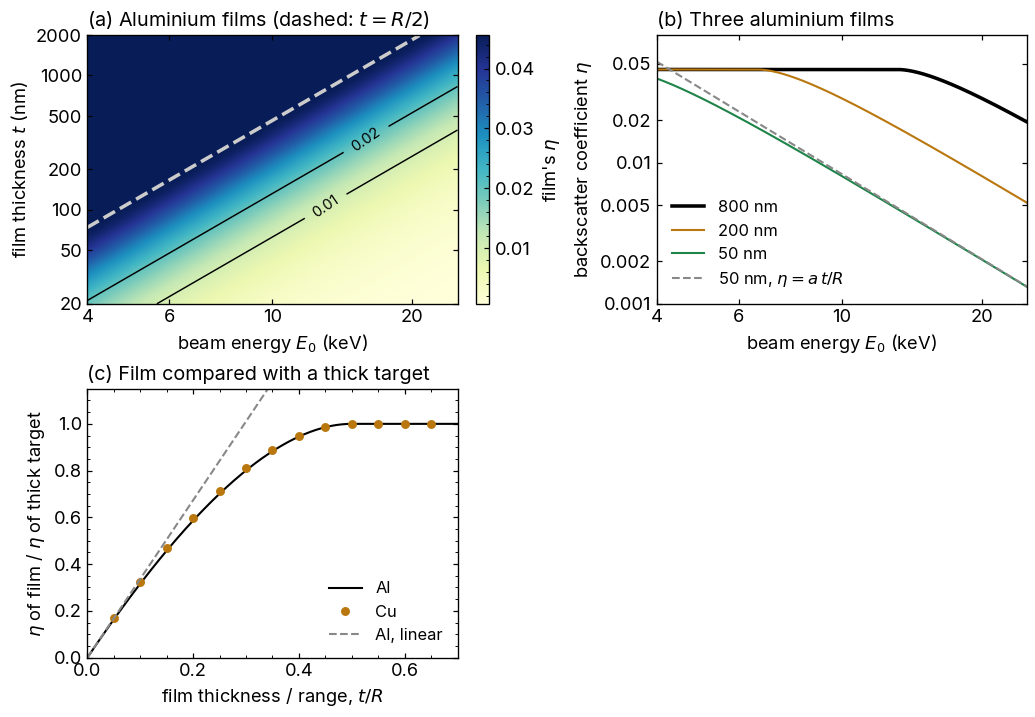

**Claim.** In a single-collision model, the backscatter coefficient $\eta$ of a free-standing film of thickness $t$ at beam energy $E_0$ obeys

$$\eta(\lambda^2 t,\lambda E_0)=\eta(t,E_0)\quad\text{for every }\lambda>0 .$$

**Proof.** Electrons travel straight except for one Rutherford deflection above $90^\circ$. After a path $s$ in material of density $\rho$, their energy satisfies $E^2=E_0^2-c\rho s$ with constant $c$, so the range is $R=E_0^2/(c\rho)$. At depth $x=yR$, the forward beam has $E^2=E_0^2(1-y)$.

The cross-section for a strong deflection varies as $1/E^2$. The number of such collisions per forward electron in a layer $R\,dy$ is therefore

$$\propto\frac{R\,dy}{E_0^2(1-y)}\propto\frac{dy}{1-y},$$

with no $E_0$ left. An electron returning at angle cosine $\mu$ to the outward normal escapes if $y(1+1/\mu)<1$, and the relative distribution of Rutherford angles does not depend on energy. Every ingredient thus contains only $y$, whose upper limit is $t/R\propto t/E_0^2$. ∎

**Test.** The films in (b) differ by successive factors of 4 in thickness, so $\lambda=2$. Mark the horizontal distance from 10 to 20 keV and slide the orange curve right by that amount: it should land on the black one, bend included. The same step takes green to orange. In (a), the law requires contours with $t\propto E_0^2$, parallel to the dashed line.

**A new case.** What is $\eta$ for 450 nm of aluminium at 15 keV? No such curve is drawn in (b), but $450/200=1.5^2$ and $15/10=1.5$. Read the orange curve at 10 keV, then compare your value with the colour at (15 keV, 450 nm) in (a), between the 0.02 contour and the dashed line.

Use the law for such transfers rather than for absolute yields: for thick aluminium the model gives only about a third of the measured coefficient. In real metals $c$ also drifts with energy, which makes the scaling approximate.